# Undoped HgTe strip at critical thickness: count each channel once

An undoped strip of length $L$ and width $W\gg L$, with two Dirac cones and heavily doped leads, has

$$\sigma=\frac{GL}{W}=\frac{2e^2}{\pi h},\qquad F=\frac13 .$$

This page derives both results. It first follows a wrong count of transverse modes, which doubles $\sigma$ and leaves $F$ unchanged.

## Model and conventions

Current flows along $x$. The strip occupies $0<x<L$ and $0<y<W$, and $e>0$. The premises are:

- The well sits at its critical thickness, so the Dirac mass vanishes inside it. Terms quadratic in the wave vector are dropped.
- There are two uncoupled blocks, related by time reversal. Each has one cone, so the cone number is $g=2$.
- Transport is phase coherent, without disorder or interactions, at zero temperature and in linear response. The Fermi energy lies at the Dirac point of the undoped part.
- The mass is $+M$ outside both long edges, with $M\to\infty$.

With velocity $v$, the first block is

$$h(\mathbf k)=\hbar v(k_x\sigma_x+k_y\sigma_y)+M(y)\sigma_z .$$

The second is $h^*(-\mathbf k)=\hbar v(-k_x\sigma_x+k_y\sigma_y)+M(y)\sigma_z$. Conjugation with $\sigma_y$ turns it into the first block with $M\to-M$.

**Edges.** Outside the strip the wave decays at the rate $M/\hbar v$. For $y>W$ this requires $(i\sigma_y+\sigma_z)\psi=0$, and for $y<0$ it requires $(-i\sigma_y+\sigma_z)\psi=0$. Hence

$$\sigma_x\psi=\psi\ \text{ at } y=0,\qquad \sigma_x\psi=-\psi\ \text{ at } y=W .$$

**Components.** Let $a=(\psi_1+\psi_2)/\sqrt2$ and $b=(\psi_1-\psi_2)/\sqrt2$ be the parts with $\sigma_x=+1$ and $\sigma_x=-1$. The edge conditions become $b(0)=0$ and $a(W)=0$. With a potential $U(x)$ and $\varepsilon(x)=[E-U(x)]/\hbar v$, the Dirac equation reads

$$-i\partial_x a+\partial_y b=\varepsilon a,\qquad i\partial_x b-\partial_y a=\varepsilon b .$$

**Cross-strip operator.** The terms with $\partial_y$ form the operator $D(a,b)=(\partial_y b,-\partial_y a)$. Its eigenfunctions under the edge conditions are

$$\chi_n=(\cos q_ny,\ \sin q_ny),\qquad D\chi_n=q_n\chi_n,\qquad q_n=\frac{(n+\tfrac12)\pi}{W},$$

with $n$ any integer, positive or negative. They are orthogonal and complete.

**Separation.** The ansatz $a=\alpha(x)\cos qy$, $b=\beta(x)\sin qy$ with $q=q_n$ gives

$$-i\alpha'+q\beta=\varepsilon\alpha,\qquad i\beta'+q\alpha=\varepsilon\beta. \tag{1}$$

Since $U$ depends on $x$ alone, different $|q_n|$ do not mix.

For the second block the edge conditions are exchanged. The ansatz $a=\alpha\sin qy$, $b=\beta\cos qy$ then gives the same $|q_n|$ and equation (1) with $q\to-q$.

## Transmission of one channel

In the undoped strip $\varepsilon=0$, and (1) becomes $\alpha'=-iq\beta$, $\beta'=iq\alpha$. Therefore

$$\begin{pmatrix}\alpha(L)\\ \beta(L)\end{pmatrix}=
\begin{pmatrix}\cosh qL&-i\sinh qL\\ i\sinh qL&\cosh qL\end{pmatrix}
\begin{pmatrix}\alpha(0)\\ \beta(0)\end{pmatrix}. \tag{2}$$

In a lead $\varepsilon=k>0$. A right-moving wave with longitudinal wave number $p=\sqrt{k^2-q^2}$ has $\beta/\alpha=(k-p)/q$. This ratio tends to zero as $k\to\infty$ at fixed $q$. In the same limit a left-moving wave has $\alpha/\beta\to0$. Heavy doping means this limit here, so $\alpha$ is the right-moving amplitude and $\beta$ the left-moving one.

For a wave incident from the left, $\alpha(0)=1$, $\beta(0)=r$, $\alpha(L)=t$ and $\beta(L)=0$. The second row of (2) gives $r=-i\tanh qL$. The first row then gives $t=\cosh qL-\sinh qL\tanh qL=1/\cosh qL$, so

$$T(q)=\frac1{\cosh^2 qL}. \tag{3}$$

Since $T$ is even in $q$, both blocks transmit equally. Equation (3) is correct and is used in both counts below.

## The attempt that goes wrong

> **Wrong derivation. Its conductance and conductivity are too large by a factor of two.**
>
> **W1.** The operator $D$ has one eigenfunction for each integer $n$, with $q_n=(n+\frac12)\pi/W$.
>
> **W2.** Each eigenfunction is a transport channel, so for two cones
> $$G=\frac{2e^2}{h}\sum_{n=-\infty}^{\infty}\frac1{\cosh^2q_nL}.$$
>
> **W3.** For $W\gg L$ the sum becomes an integral:
> $$\sum_{n=-\infty}^{\infty}T(q_n)\to\frac W\pi\int_{-\infty}^{\infty}\frac{dq}{\cosh^2qL}=\frac{2W}{\pi L}.$$
>
> **W4.** Hence $\sigma=4e^2/(\pi h)$. The Fano factor is $1/3$.

## The symptom

Apply the rule in W2 to a strip that is doped everywhere, with the same uniform $\varepsilon=k$ in leads and strip. There is no interface to reflect a wave, so each propagating channel has $T=1$. Choose the doping such that

$$\frac{\pi}{2}<kW<\frac{3\pi}{2}.$$

Two integers satisfy $|q_n|<k$, namely $n=0$ and $n=-1$. The rule in W2 therefore predicts $G=4e^2/h$ for the two cones.

Now count the bands. At $k_x=0$ the energies of one cone are the eigenvalues $\hbar vq_n$ of $\hbar vD$. The state $n=0$ has positive energy and starts a conduction band. The state $n=-1$ has negative energy and belongs to a valence band.

At finite $k_x$ the operator $\sigma_x$ enters. It reverses the sign of $b$, so it maps $\chi_n$ to $\chi_{-1-n}$. In the basis $(\chi_n,\chi_{-1-n})$ the Hamiltonian is

$$\hbar v\begin{pmatrix}q_n&k_x\\ k_x&-q_n\end{pmatrix},\qquad E=\pm\hbar v\sqrt{k_x^2+q_n^2}. \tag{4}$$

At the chosen Fermi energy one conduction band per cone is occupied. It has one right-moving state, at $k_x=+\sqrt{k^2-q_0^2}$. The Landauer formula with $T\le1$ then bounds the conductance of both cones by $2e^2/h$. The prediction of W2 is twice this bound.

The Fano factor gives no such warning. It is a ratio of two sums over channels, and a common factor of two cancels.

## The faulty line

**The faulty line is W2.** W1 is true: the functions $\chi_n$ and $\chi_{-1-n}$ are orthogonal, and both are needed for a complete set. But an eigenfunction of $D$ is not yet a channel.

The two functions are

$$\chi_n=(\cos q_ny,\sin q_ny),\qquad \chi_{-1-n}=(\cos q_ny,-\sin q_ny).$$

Together they span all pairs $(\alpha\cos q_ny,\ \beta\sin q_ny)$. This is the ansatz that led to (1) for one value of $n$. In a heavily doped lead the two dimensions of this space are one right-moving amplitude $\alpha$ and one left-moving amplitude $\beta$. A channel needs both, since one carries the incident wave and the other the reflected wave.

The pair $(n,-1-n)$ is therefore one channel, and W2 counts it twice. The rule that replaces W2 is: **two eigenfunctions of $D$ make one channel.** With hard edges this is done by keeping $n\ge0$.

The cone number does not repair the count. The factor $g=2$ stands for the two blocks, whereas the pair $(n,-1-n)$ lies within one block.

## The mended derivation

With one channel per cone for each $n\ge0$,

$$G=\frac{ge^2}{h}\sum_{n=0}^{\infty}\frac1{\cosh^2[(n+\frac12)\pi L/W]},\qquad g=2. \tag{5}$$

The spacing of the $q_n$ is $\pi/W$. For $W\gg L$,

$$\sum_{n=0}^{\infty}T(q_n)\to\frac W\pi\int_0^\infty\frac{dq}{\cosh^2qL}=\frac{W}{\pi L},$$

and thus

$$\sigma=\frac{ge^2}{\pi h}=\frac{2e^2}{\pi h}. \tag{6}$$

For four cones, (6) gives $4e^2/(\pi h)$. This equals the wrong two-cone result in W4, so agreement with the four-cone value does not confirm W4.

**Shot noise.** Let $S$ be the one-sided zero-frequency spectral density of the current noise and $I$ the mean current. The Fano factor is $F=S/(2eI)$, and for independent channels

$$F=\frac{\sum_nT_n(1-T_n)}{\sum_nT_n}.$$

The substitution $u=qL$ gives, for $W\gg L$,

$$F=1-\frac{\int_0^\infty du/\cosh^4u}{\int_0^\infty du/\cosh^2u}=1-\frac23=\frac13. \tag{7}$$

**Distribution of transmissions.** From $T=1/\cosh^2u$ follows $|dT/du|=2T\sqrt{1-T}$. The number of channels per cone and per interval of $T$ is therefore

$$\rho(T)=\frac{W}{2\pi L}\,\frac1{T\sqrt{1-T}} .$$

The slip multiplies $\rho$ by two at every $T$. It thus doubles each sum $\sum_nf(T_n)$ that converges, and it cancels from each ratio of two such sums. At a fixed small voltage both $I$ and $S$ are doubled.

## Check: roll the strip into a tube

Replace the hard edges by periodic boundary conditions over the circumference $W$. The transverse functions are $e^{iqy}$ with

$$q_m=\frac{2\pi m}{W},\qquad m=0,\pm1,\pm2,\ldots$$

For each $m$ both components $a$ and $b$ are free, which gives two eigenfunctions of $D$ with eigenvalues $\pm q_m$. By the rule above, each $m$ is one channel. Writing $a=\alpha e^{iqy}$ and $b=-i\beta e^{iqy}$ restores (1), so (3) holds again. Here the sum runs over positive and negative $m$:

$$\sum_{m=-\infty}^{\infty}T(q_m)\to\frac{W}{2\pi}\int_{-\infty}^{\infty}\frac{dq}{\cosh^2qL}=\frac{W}{\pi L}.$$

The spacing is twice that of the hard-edge strip and the range of $q$ is twice as long. The conductivity is the same.

The four combinations give, for $W\gg L$:

| Transverse wave number | Sum over | $\sigma$ per cone, in $e^2/(\pi h)$ | Verdict |
|---|---|---|---|
| $(n+\frac12)\pi/W$ | $n\ge0$ | 1 | correct |
| $(n+\frac12)\pi/W$ | all $n$ | 2 | wrong |
| $2\pi m/W$ | all $m$ | 1 | correct |
| $2\pi m/W$ | $m\ge0$ | 1/2 | wrong |

The range of the sum and the spacing of the wave numbers must come from the same boundary condition.

## How wide is wide?

Let $w=W/L$. Poisson's summation formula needs the Fourier integral

$$\int_{-\infty}^{\infty}\frac{\cos(\kappa u)}{\cosh^2u}\,du=\frac{\pi\kappa}{\sinh(\pi\kappa/2)} .$$

For the hard-edge strip it gives

$$\sum_{n=0}^{\infty}T(q_n)=\frac w\pi\left[1+2\sum_{j=1}^{\infty}(-1)^j\frac{\pi jw}{\sinh(\pi jw)}\right], \tag{8}$$

and for the tube

$$\sum_{m=-\infty}^{\infty}T(q_m)=\frac w\pi\left[1+\sum_{j=1}^{\infty}\frac{\pi jw}{\sinh(\pi jw/2)}\right]. \tag{9}$$

The corrections vanish as $w\to\infty$. Both boundary conditions then lead to (6), and the factor of two in W4 cannot be an effect of the edges.

The plot below shows $GL/W$ per cone against $w$ for the undoped strip between heavily doped leads, from the full sums over channels. The correct count for hard edges approaches 1 from below and that for the tube approaches it from above, while the wrong count settles at 2.

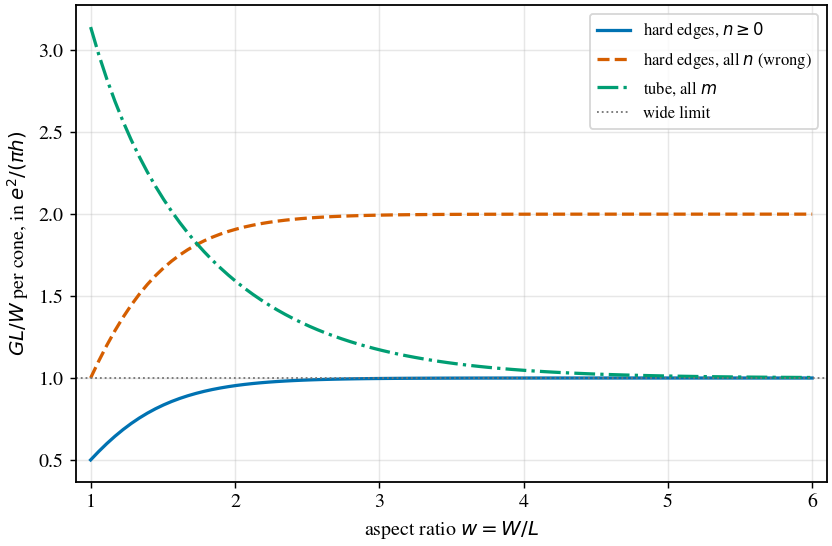

## Size of the error in an HgTe strip

Take a strip with $L=$ 200 nm and $W=$ 1000 nm, so that $w=$ 5.0. The results are those of the model above.

| Quantity | Mended count | Wrong count |
|---|---|---|
| Sum of $T_n$ per cone | 1.59 | 3.18 |
| $\sigma$ | 2.47 × 10⁻⁵ S | 4.93 × 10⁻⁵ S |
| $G=\sigma W/L$ | 1.23 × 10⁻⁴ S | 2.47 × 10⁻⁴ S |
| $1/G$ | 8110 Ω | 4050 Ω |
| $F$ for $W\gg L$ | 1/3 | 1/3 |

The wrong conductance is too large by 1.23 × 10⁻⁴ S, which is the whole of the correct value. The wrong resistance is half the correct one.

**Finite width does not hide the slip.** At this $w$ the leading correction in (8) lowers the sum by a fraction 9.5 × 10⁻⁶. For a tube of the same $w$, the leading correction in (9) raises it by a fraction 0.012. Both are far below the relative error of 1 made by W2.

**Wave numbers against the lattice.** Channels with $qL<5$ supply a fraction $\tanh5=$ 0.99991 of the integral in (6). The lattice constant of bulk HgTe is 6.46 Å at room temperature (compiled value, Cava 2013). For these channels $q$ times this length stays below 0.016, so the transverse phase changes little from one lattice cell to the next.

**What a wrong fit would report.** Suppose the strip has the resistance in the mended column, and someone analyses it with W4.

- With $W$ known and two cones assumed, $L=4e^2W/(\pi hG)$ returns 400 nm, twice the true length.
- With $L$ and $W$ known, the doubled sum assigns $2e^2/(\pi h)$ to each cone. The fit then returns 1 cone instead of two.

## Counting procedure

1. Fix the boundary condition across the strip and derive the allowed $q$ from it.
2. Find the eigenfunctions of $D$ and join them in pairs that $\sigma_x$ connects. Each pair is one channel.
3. Sum $T$ over the channels of one cone.
4. Multiply by the number of cones, here $g=2$.
5. Repeat the count for a uniformly doped strip. The number of channels must equal the number of right-moving states at the Fermi energy.

Step 5 tests the absolute number of channels, which the Fano factor leaves open.